Dear colleague,

During the post-exposure bake, photoacid opens the epoxide rings of your resist and joins them into polyether sequences. The epoxide conversion at which an unbounded network first appears follows from counting how many new monomers each monomer leads to. I set out the premises, count the neighbours, prove the threshold, and then put numbers into a model difunctional resin of the bisphenol-A type.

## Premises and notation

1. Every monomer carries $f\ge 2$ epoxides. Each has reacted with the same probability $p$, independently of the others on its monomer. Thus $p$ is the epoxide conversion.
2. Every reacted epoxide is a unit of one linear polyether sequence. The number fraction of sequences with $L$ reacted epoxides is $n_L$, with $L=1,2,3,\dots$ Initiator fragments and end caps are not counted in $L$, and they form no further links.
3. Reacted epoxides are placed in the sequences at random, whatever has happened to the other epoxides of their monomers.
4. The system is unboundedly large, and following links outward from a monomer never leads back to a monomer already visited. This is the no-loop premise.

The number-average and weight-average sequence lengths are

$$L_n=\sum_L L\,n_L,\qquad L_w=\frac{\sum_L L^2 n_L}{\sum_L L\,n_L}.$$

The weight here is the number of reacted epoxides in a sequence. I take $L_w$ to be finite and larger than 1.

## Step 1: partners of a reacted epoxide

Pick a reacted epoxide at random. A sequence of length $L$ offers $L$ units to pick, so the chance of landing in such a sequence is not $n_L$ but

$$s_L=\frac{L\,n_L}{\sum_{L'}L'n_{L'}}.$$

The chosen unit then has $L-1$ partners in its sequence. Their mean number is

$$\sum_L (L-1)s_L=\frac{\sum_L L^2n_L}{\sum_L L\,n_L}-1=L_w-1 .$$

This is where the weight average enters. The subtraction of 1 removes the chosen unit itself.

## Step 2: from one monomer to the next

Start at a random monomer. Each of its $f$ epoxides has reacted with probability $p$ and, if so, has $L_w-1$ partners on average. By the no-loop premise these partners sit on different, new monomers. The mean number of monomers in the first generation is therefore $f\,p\,(L_w-1)$.

Now consider one of these new monomers. We arrived through one of its epoxides, and all partners in that sequence have already been counted. The way onward leads through the other $f-1$ epoxides, so the mean number of further monomers is

$$m=(f-1)\,p\,(L_w-1).$$

The same count holds at each later generation. Generation $k$ thus contains $f\,p\,(L_w-1)\,m^{k-1}$ monomers on average. For $m<1$ the geometric series converges, and the mean number of monomers in the cluster of a randomly chosen monomer is

$$N_w=1+\frac{f\,p\,(L_w-1)}{1-m}=\frac{1+p(L_w-1)}{1-(f-1)p(L_w-1)} .$$

Choosing a monomer at random favours each cluster in proportion to its size, so $N_w$ is the weight-average cluster size in monomers. It grows without bound as $m\to1$ from below.

## Step 3: an unbounded network appears when $m$ exceeds 1

A diverging mean does not by itself prove that a network exists above the threshold. For that, let $v$ be the probability that the branch beginning at a newly reached monomer is finite. Define

$$G(v)=\sum_L s_L v^{L-1},\qquad \varphi(v)=\left[1-p+p\,G(v)\right]^{f-1}.$$

An onward epoxide leads to nothing infinite if it is unreacted, with probability $1-p$, or if it has reacted and all its $L-1$ partners begin finite branches. All $f-1$ onward epoxides must meet this condition, hence

$$v=\varphi(v).$$

The value $v=1$ is a root, because $G(1)=1$. To select the right root, let $v_k$ be the probability that the branch has ended within $k$ generations, counting the newly reached monomer as the first. Then $v_0=0$ and $v_{k}=\varphi(v_{k-1})$. Since $\varphi$ increases with $v$, the $v_k$ rise and cannot pass the smallest root in $[0,1]$. Their limit is itself a root by continuity, so $v$ is that smallest root.

The slope at $v=1$ is

$$\varphi'(1)=(f-1)\,p\,G'(1)=(f-1)\,p\sum_L(L-1)s_L=m .$$

As a power series with non-negative coefficients, $\varphi$ is convex on $[0,1]$ and lies on or above its tangent at $v=1$. Two cases follow.

- **If $m<1$:** for $v<1$ we have $\varphi(v)\ge 1-m(1-v)>v$. There is no root below 1, so every branch is finite with probability 1.
- **If $m>1$:** just below $v=1$ the curve satisfies $\varphi(v)<v$, while $\varphi(0)\ge0$. Continuity gives a root below 1, so a branch is infinite with positive probability.

The gel point is therefore the conversion at which $m$ rises through 1:

$$\boxed{\,p_c=\frac{1}{(f-1)(L_w-1)}\,}$$

If $L_w$ changes during the bake, the value to insert is the one at the gel point, and the formula becomes an equation to solve for $p_c$. If $L_w$ is constant, it gives $p_c$ directly. Gelation before full conversion then requires $(f-1)(L_w-1)>1$.

For $f=2$ this condition reads $L_w>2$. Two epoxides per monomer can thus suffice for a network, because one polyether sequence can join more than two monomers. If every sequence joined just two, $L_w$ would equal 2 and $p_c$ would equal 1.

## Numerical illustration: a model difunctional epoxy

Take $f=2$. To obtain $L_w$, let each activated epoxide be opened either by another epoxide, with probability $q$, which continues the sequence, or by a monofunctional alcohol, with probability $1-q$, which caps it and releases a proton to start a new one. I assume $q=$ 0.8, constant over the conversions considered, and leave sequences that are still growing out of the count. The results below belong to this model.

A sequence of length $L$ needs $L-1$ continuations and one capping, so

$$n_L=(1-q)\,q^{L-1}.$$

Differentiating $\sum_{L\ge1} q^L=q/(1-q)$ with respect to $q$ gives the first sum below. Multiplying that sum by $q$ and differentiating again gives the second:

$$\sum_{L\ge1} Lq^{L-1}=\frac{1}{(1-q)^2},\qquad \sum_{L\ge1} L^2q^{L-1}=\frac{1+q}{(1-q)^3}.$$

Hence

$$L_n=\frac{1}{1-q},\qquad L_w=\frac{1+q}{1-q},\qquad p_c=\frac{1}{L_w-1}=\frac{1-q}{2q}.$$

With the assumed $q$, $L_n=$ 5 and $L_w=$ 9. The gel conversion is

$$p_c=\text{0.125}.$$

Putting $L_n$ in place of $L_w$ would give $1/(L_n-1)=(1-q)/q$, which is twice the correct value for this distribution.

Two conversions, one on each side of the threshold, show the change. At $p=$ 0.11, below $p_c$, the formula of Step 2 gives a weight-average cluster of 15.7 monomers.

At $p=$ 0.15, above $p_c$, we need the root $v<1$. Here $s_L=L(1-q)^2q^{L-1}$, and the first sum above, with $q$ replaced by $qv$, gives

$$G(v)=\frac{(1-q)^2}{(1-qv)^2},\qquad v=1-p+p\,\frac{(1-q)^2}{(1-qv)^2}.$$

The root is $v=$ 0.9673. For $f=2$, each of the two epoxides on a random monomer leads to nothing infinite with probability $1-p+p\,G(v)=v$. The monomer therefore belongs to a finite cluster with probability $v^2$, and the fraction of monomers in the gel is $1-v^2=$ 0.0643.

The gel fraction $1-v^2$ is plotted against the epoxide conversion $p$ for $f=2$ and three values of $q$, each held constant along its curve. It is zero up to the gel point and then rises continuously; the vertical line marks $p_c=$ 0.125 for the assumed $q=$ 0.8. A larger $q$, and so a larger $L_w$, moves the onset to lower conversion.

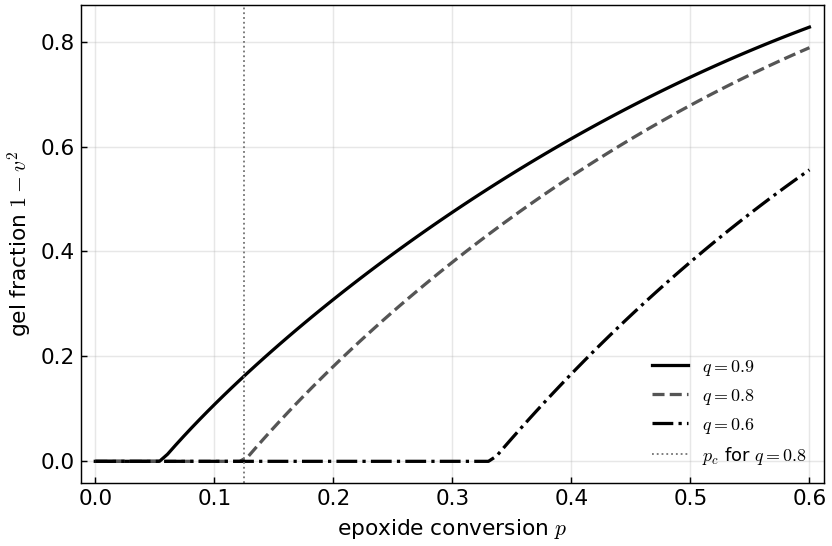

